# Where the bright exciton of a Mn²⁺ chain lies

**Lecturer.** We model the chain magnet CsMnBr₃ by one straight chain of identical Mn²⁺ ions with spacing $a$. Each ion has a ground state $g$ and one excited state $e$. We assume that all ground-state spins are parallel and that all ions have the same surroundings, so a shift by $a$ maps the chain onto itself. One cell then holds one two-level ion. You have brought an attempt at the absorption line. It is wrong, and we label it so before you read it out.

## Wrong attempt: the last line is false for $J>0$

**Student.** I write $E_0$ for the excitation energy of a single ion, $D$ for its shift by the neighbours, and $J$ for the transfer of the excitation to a nearest neighbour.

1. The exciton band is $E(k)=E_0+D+2J\cos ka$.
2. Light of long wavelength drives all ions in phase, so it excites the state with $k=0$.
3. The in-phase state has no change of sign, so it is the lowest state of the band.
4. The bottom of the band is $E_0+D-2|J|$, so the absorption line lies at
$$E_{\text{wrong}}=E_0+D-2|J| .$$

For numbers I use assumed model values: $E_0$ = 2.4 eV, $D$ = −50 meV and $J$ = +4 meV. My line is at 2.342 eV.

**Lecturer.** Those values belong to the model chain, and so does every number we compute from them. One of your four steps is false.

## The symptom

**Student.** I don't see which. The band formula is right, the light is in phase, and the minimum of a cosine band is the minimum.

**Lecturer.** Then test the answer on a ring of four ions. Let $|n\rangle$ be the state with ion $n$ excited and the others in $g$. In this basis the Hamiltonian is
$$H=\begin{pmatrix}\varepsilon&J&0&J\\J&\varepsilon&J&0\\0&J&\varepsilon&J\\J&0&J&\varepsilon\end{pmatrix},\qquad \varepsilon=E_0+D .$$
Apply it to the column $(1,1,1,1)$.

**Student.** Each row gives $\varepsilon+J+J$. The in-phase state is an eigenstate with energy $\varepsilon+2J$.

**Lecturer.** Now apply it to $(1,-1,1,-1)$.

**Student.** The first row gives $\varepsilon-2J$, the second gives $-(\varepsilon-2J)$, and so on. This is an eigenstate with energy $\varepsilon-2J$. For my positive $J$ it lies below the in-phase state.

**Lecturer.** Every ion has the same transition moment $\mu$. What is the total moment of this lower state?

**Student.** The amplitudes are $\tfrac12(1,-1,1,-1)$, so the moment is $\tfrac{\mu}{2}(1-1+1-1)=0$. The state at the bottom doesn't absorb in-phase light at all.

**Lecturer.** That is the symptom. Your answer puts the absorption line on a state whose transition moment vanishes.

## The faulty line

**Student.** So step 3 is at fault. But I took it from a theorem: the ground state of a particle in one dimension has no nodes.

**Lecturer.** The theorem has a condition. For a particle with kinetic energy $-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}$ and $m>0$, a change of sign costs energy. On the chain the sign of $J$ decides. Take real amplitudes $c_n$ on a ring, with $\sum_n c_n^2=1$. The mean energy is
$$\langle H\rangle=\varepsilon+2J\sum_n c_nc_{n+1}.$$
If $J<0$, neighbours of equal sign lower the energy. If $J>0$, neighbours of opposite sign lower it.

**Student.** So the nodeless argument holds for $J<0$, and I carried it over to $J>0$.

**Lecturer.** Yes. Step 3 should read: the in-phase state is at the bottom if $J<0$ and at the top if $J>0$. Steps 1 and 2 survive, and so does your value for the bottom of the band. The line doesn't belong there when $J$ is positive.

## The mended derivation

**Student.** Four ions are few. I want to see this for a long chain, and I want to know where $D$ and $J$ come from.

**Lecturer.** Let $V_{nm}$ be the effective interaction of ions $n$ and $m$, and measure energies from the state $|G\rangle$ with all ions in $g$. Exciting ion $n$ costs $E_0$ and changes its interaction with the other ions by
$$D=\sum_{m\ne n}\left(\langle e_ng_m|V_{nm}|e_ng_m\rangle-\langle g_ng_m|V_{nm}|g_ng_m\rangle\right).$$
The interaction can also pass the excitation on. We keep this for nearest neighbours and take the element to be real:
$$J=\langle g_ne_{n+1}|V_{n,n+1}|e_ng_{n+1}\rangle .$$
The Heitler-London approximation drops the terms that change the number of excited ions. With one excitation on a ring of $N\ge3$ ions,
$$H=\sum_n\Big[(E_0+D)|n\rangle\langle n|+J\big(|n+1\rangle\langle n|+|n\rangle\langle n+1|\big)\Big].$$

**Student.** I now insert the Bloch state
$$|k\rangle=\frac1{\sqrt N}\sum_n e^{ikna}|n\rangle,\qquad k=\frac{2\pi j}{Na},$$
with integer $j$. The transfer term moves each amplitude one site to the right and one to the left. Site $n$ therefore receives $e^{ik(n-1)a}+e^{ik(n+1)a}$, which is $2\cos(ka)\,e^{ikna}$. Hence
$$E(k)=E_0+D+2J\cos ka .$$

**Lecturer.** For even $N$ both $k=0$ and $k=\pi/a$ are allowed, so the cosine reaches $+1$ and $-1$ and the bandwidth is $4|J|$. Now for the light. We treat it to first order. Let $q$ be the component of its wavevector along the chain. The coupling that creates an exciton is proportional to
$$M_q=\mu\sum_n e^{iqna}|n\rangle\langle G| .$$

**Student.** Then
$$\langle k|M_q|G\rangle=\frac{\mu}{\sqrt N}\sum_n e^{i(q-k)na}.$$
If $q$ is one of the allowed wavevectors, the sum is $N$ for $k=q$ and zero for every other $k$ in the zone, because it is then a sum over equally spaced points of the unit circle.

**Lecturer.** So the strength $|\langle k|M_q|G\rangle|^2$ is $N\mu^2$ at $k=q$. For $q=0$ the line lies at
$$\boxed{E_{\text{bright}}=E_0+D+2J}$$
with the sign of $J$ kept.

The exciton energy $E(k)$, measured from $E_0+D$, is plotted across the zone for your $J$ = +4 meV and for $J$ = −4 meV. The vertical line marks $k=0$, the state that light with $q=0$ excites. It meets the band at its top for positive $J$ and at its bottom for negative $J$.

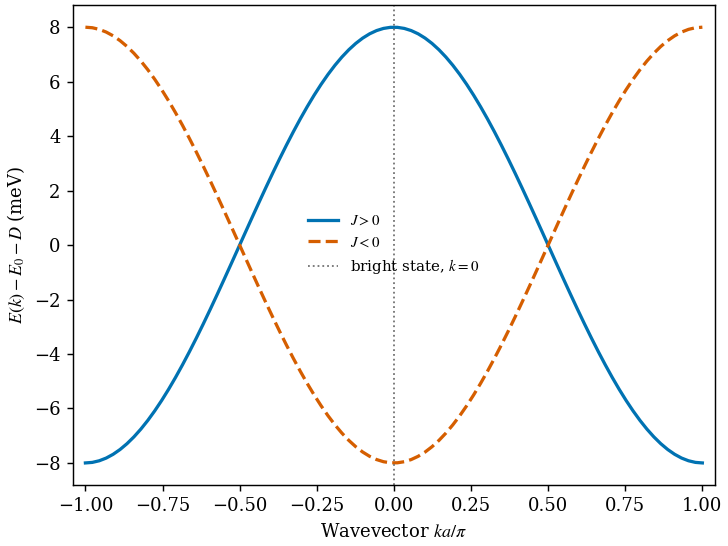

## The student objects

**Student.** A photon has some momentum. Couldn't that carry the line away from $k=0$ and towards the bottom?

**Lecturer.** Let the light travel along the chain, which gives the largest $q$. With an assumed refractive index $n_r$ of 1.8 and an assumed spacing $a$ of 0.3 nm, a photon of energy $E_{\text{bright}}$ has
$$qa=\frac{n_rE_{\text{bright}}\,a}{\hbar c},$$
which is 0.00645. The bottom for $J>0$ is at $ka=\pi$. The line moves down by $2J(1-\cos qa)$, or 1.67 × 10⁻⁴ meV. This is less than a ten-thousandth of the bandwidth.

**Student.** Another objection. The sign of a quantum state is arbitrary. I replace $|n\rangle$ by $(-1)^n|n\rangle$ on a ring with even $N$. Then $J$ becomes $J'=-J$, and my positive $J$ has turned negative. Is the bright state at the bottom now?

**Lecturer.** What happens to the transition moments?

**Student.** They change sign with the states, so they become $(-1)^n\mu$. In-phase light now reaches the state whose new amplitudes alternate, which is $k'=\pi/a$. Its energy is
$$E_0+D+2J'\cos\pi=E_0+D-2J'=E_0+D+2J .$$
The line hasn't moved.

**Lecturer.** The sign of $J$ has a meaning once the signs of the moments are fixed. Our convention is that all ions have the same $\mu$. With that convention the bright state has $k=0$, and the sign of $J$ places it at the top or at the bottom.

**Student.** Is there a mechanism that makes $J$ positive under this convention?

**Lecturer.** Suppose the transfer comes from the interaction of electric point dipoles in vacuum, with real moments $\mu$ that are parallel and make an angle $\theta$ with the chain. Then
$$J=\frac{\mu^2}{4\pi\varepsilon_0a^3}\left(1-3\cos^2\theta\right).$$
Moments along the chain give $J<0$, and moments perpendicular to it give $J>0$. The sign changes at $\theta$ = 54.7°. This shows that both signs can occur in a model. It doesn't settle the sign or the mechanism in CsMnBr₃, so our positive $J$ remains an assumption.

**Student.** What about the effective mass? I had written it as $\hbar^2/(2|J|a^2)$.

**Lecturer.** Expand the band at $k=0$:
$$E(k)\approx E_0+D+2J-Ja^2k^2 .$$
Comparison with $\hbar^2k^2/(2m^*)$ gives
$$m^*=-\frac{\hbar^2}{2Ja^2}.$$
Your expression is its magnitude, here 106 electron masses. For $J>0$ the mass at $k=0$ is negative, because $k=0$ is a maximum. At the bottom, $k=\pi/a$, the mass is positive and has the same magnitude. This also shows why the nodeless theorem fails at $k=0$: its condition $m>0$ isn't met there.

## A check without the band

**Student.** Suppose I don't trust my diagonalisation. Can I still find the line?

**Lecturer.** Use the mean energy of the absorption, weighted by strength. In-phase light creates the normalised state $|B\rangle=N^{-1/2}\sum_n|n\rangle$. The weight of an eigenstate is its squared overlap with $|B\rangle$, so the weighted mean is $\langle B|H|B\rangle$.

**Student.** The diagonal terms give $E_0+D$. There are $N$ bonds, each with two transfer terms, and each term contributes $J/N$. The total is $E_0+D+2J$.

**Lecturer.** If there is a single line, it must lie at this mean. The mean is linear in $J$, so it changes sides of $E_0+D$ when $J$ changes sign. Your $-2|J|$ stays below for both signs.

**Student.** Then a reading could expose the slip too. Say a made-up spectrum of such a chain has its line 6 meV above a known $E_0+D$.

**Lecturer.** The mended formula gives $J$ = +3.00 meV. The wrong one demands that $-2|J|$ be positive, and no real $J$ satisfies that.

## The size of the error

**Student.** Now the damage in my chain. I subtract the two formulas:
$$E_{\text{bright}}-E_{\text{wrong}}=2J+2|J|=\begin{cases}4J,&J>0\\0,&J<0.\end{cases}$$

**Lecturer.** For positive $J$ the error is the full bandwidth. Put in your values.

**Student.** The results for the model chain are these:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Line energy (eV) | 2.342 | 2.358 |
| Vacuum wavelength (nm) | 529.4 | 525.8 |
| Shift from $E_0+D$ (meV) | −8.00 | +8.00 |

My line is too low by 16.0 meV, and its wavelength is too long by 3.59 nm.

**Lecturer.** Had you chosen $J$ negative with the same magnitude, both formulas would have given 2.342 eV. A test with negative $J$ can't reveal this slip.

**Student.** It is still a shift of one line. Does anything else go wrong?

**Lecturer.** The strength of emission does. Let one exciton be in thermal equilibrium within the band at temperature $T$. Its average strength for emission at $q=0$, in units of $\mu^2$, is $S=Np_0$, where $p_0$ is the population of the bright state. With $x=2J/(k_BT)$,
$$S=\frac{N e^{-x}}{\sum_k e^{-x\cos ka}}\;\longrightarrow\;\frac{e^{-x}}{I_0(x)}\qquad(N\to\infty).$$
Here $I_0(x)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{-x\cos\phi}\,d\phi$ is a modified Bessel function.

**Student.** If I put the bright state at the bottom instead, its Boltzmann factor becomes $e^{+x}$ for my positive $J$. The sum over the band stays the same.

**Lecturer.** At 20 K the mended result is $S$ = 4.87 × 10⁻⁴, and the slip gives 5.24. A single excited ion has $S=1$. So the slip predicts an emission strength above that of a single ion, where the model gives one below it. The two values differ by the factor $e^{2x}=e^{4J/(k_BT)}$, which is 1.08 × 10⁴.

**Student.** Then my corrected step reads: light selects $k=0$, and the sign of $J$ decides whether $k=0$ is the top or the bottom. For my chain it is the top, and the line is at 2.358 eV.